\section*{Immersion index and space width from three-beam images}

\textbf{Model.} Coherent light of vacuum wavelength $\lambda=193$~nm falls normally on an attenuated MoSi grating of pitch $p=160$~nm (wafer scale). Treat the mask as thin: its amplitude transmission is $1$ in spaces of width $w=fp$, one centred on $x=0$, and $-\tau$ elsewhere, with $\tau^2=0.06$. For either polarisation, take the field amplitudes of the orders to be the Fourier coefficients
\begin{equation}
t_0=(1+\tau)(f-f_0),\qquad t_{\pm1}=(1+\tau)\frac{\sin\pi f}{\pi},\qquad f_0=\frac{\tau}{1+\tau}.
\end{equation}
A lossless, aberration-free lens with reduction $M=4$ and $\mathrm{NA}=1.35$ passes orders $0,\pm1$, since $\lambda/p<\mathrm{NA}<2\lambda/p$. The image $I=|\mathbf E|^2$ forms in water, modelled as uniform and transparent with unknown index $n$. The first-order angles are $\pm\varphi$ in air behind the mask and $\pm\theta$ in water:
\begin{equation}
\sin\varphi=\frac{\lambda}{Mp},\qquad \sin\theta=\frac{\lambda}{np}.\label{eq:angles}
\end{equation}
Each order conserves its power, proportional to squared amplitude times the cosine of its angle. The real in-focus amplitudes $a_0,a_1$ therefore obey
\begin{equation}
r\equiv\frac{a_1}{a_0}=g(f)\sqrt{\frac{\cos\varphi}{\cos\theta}},\qquad g(f)=\frac{\sin\pi f}{\pi(f-f_0)}.\label{eq:r}
\end{equation}

\textbf{Harmonics.} Let $z$ be the optical axis and $K=2\pi/p$. In TE, $E_y=a_0+2a_1\cos Kx$. In TM, order $0$ points along $x$ and the orders $e^{\pm iKx}$ along $(\cos\theta,0,\mp\sin\theta)$, so
\begin{equation}
E_x=a_0+2a_1\cos\theta\cos Kx,\qquad E_z=-2ia_1\sin\theta\sin Kx.
\end{equation}
Taking squared moduli,
\begin{align}
I^{\rm TE}&=a_0^2+2a_1^2+4a_0a_1\cos Kx+2a_1^2\cos2Kx,\\
I^{\rm TM}&=a_0^2+2a_1^2+4a_0a_1\cos\theta\cos Kx+2a_1^2\cos2\theta\cos2Kx.
\end{align}
The means are equal. Writing $I/\langle I\rangle=1+m_1\cos Kx+m_2\cos2Kx$,
\begin{equation}
D_j\equiv\frac{m_j^{\rm TM}}{m_j^{\rm TE}}=\cos j\theta\quad(j=1,2),\qquad
q\equiv m_2^{\rm TE}=\frac{2r^2}{1+2r^2}.\label{eq:damp}
\end{equation}

\textbf{Data.} These rounded values are made for the exercise. Each has an independent error of standard deviation $\sigma=0.005$. Find the model's $n$ and $w$.
\begin{center}
\begin{tabular}{ccc}
 & $m_1$ & $m_2$\\ \hline
TE & $1.251$ & $0.733$\\
TM & $0.675$ & $-0.298$
\end{tabular}
\end{center}

\textbf{Inversion.} The negative $m_2^{\rm TM}$ requires $\theta>\pi/4$, hence $n<\sqrt2\,\lambda/p=1.71$. The ratios $D_1=0.540$ and $D_2=-0.407$ give two estimates $\theta_j=(\arccos D_j)/j$, and \eqref{eq:angles} converts them to indices $n_j$.

Does one index account for both ratios? The plot shows $D_1=\cos\theta$ and $D_2=\cos2\theta$ against $n$ at fixed $\lambda=193$~nm and $p=160$~nm: both rise with $n$, and $D_2$ changes sign at $n=1.71$. The points mark where the curves take the measured values, and they lie almost one above the other, at $n_1=1.433$ and $n_2=1.438$.

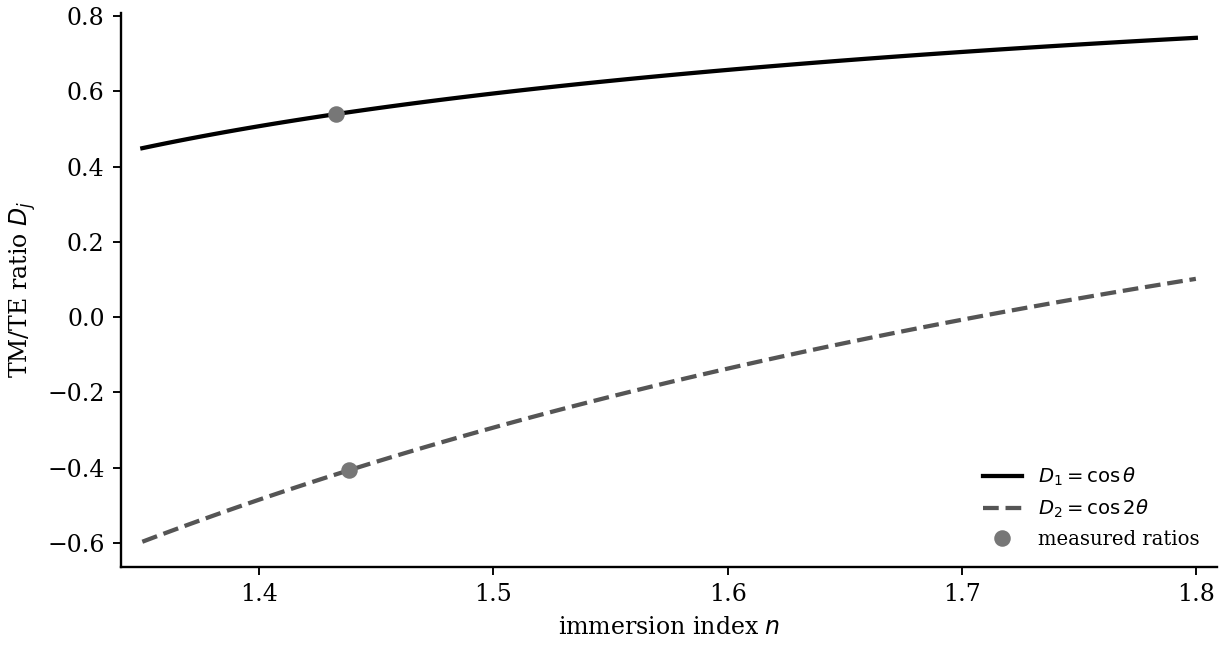

Since $m_1^{\rm TE}>0$, $r$ is positive and $f>f_0$. From \eqref{eq:damp}, $r=\sqrt{q/[2(1-q)]}=1.17$. On $f_0<f<1$,
\begin{equation}
L\equiv\frac{d\ln g}{df}=\pi\cot\pi f-\frac{1}{f-f_0}<0,
\end{equation}
because $\pi\cot\pi f<1/f$. Thus $g$ falls monotonically from $\infty$ to $0$, and \eqref{eq:r} has one root there. With $\theta=\theta_1$, $g=0.881$, $f=0.553$ and $L=-3.33$.

\textbf{Errors.} Work to first order. Differentiating \eqref{eq:damp},
\begin{equation}
-j\sin j\theta_j\,\delta\theta_j=\frac{\delta m_j^{\rm TM}-D_j\,\delta m_j^{\rm TE}}{m_j^{\rm TE}}.
\end{equation}
Equation \eqref{eq:angles} gives $\delta n=-n\cot\theta\,\delta\theta$. Adding independent variances,
\begin{equation}
\sigma_{\theta_j}=\frac{\sigma\sqrt{1+D_j^2}}{j\,m_j^{\rm TE}\sin j\theta_j},\qquad
\sigma_{n_j}=n_j\cot\theta_j\,\sigma_{\theta_j}.
\end{equation}
\begin{center}
\begin{tabular}{ccc}
$j$ & $\theta_j$ (degrees) & $n_j$\\ \hline
1 & $57.35\pm0.31$ & $1.433\pm0.005$\\
2 & $56.99\pm0.23$ & $1.438\pm0.004$
\end{tabular}
\end{center}
The two estimates use disjoint data and differ by 0.91 combined standard deviations, so one angle accounts for both damping factors. Their inverse-variance mean is $n=1.436\pm0.003$.

For the width, differentiate the logarithm of \eqref{eq:r}:
\begin{equation}
L\,\delta f=\frac{\delta q}{2q(1-q)}-\frac12\tan\theta_1\,\delta\theta_1.
\end{equation}
As $\theta_1$ comes from the fundamentals, it is independent of $q$, and
\begin{equation}
\sigma_w=\frac{p}{|L|}\sqrt{\left[\frac{\sigma}{2q(1-q)}\right]^2+\left[\frac{\sigma_{\theta_1}\tan\theta_1}{2}\right]^2}.
\end{equation}
The TE second harmonic contributes 0.61~nm and the angle a smaller 0.20~nm. Combined in quadrature, they give $w=88.5\pm0.6$~nm.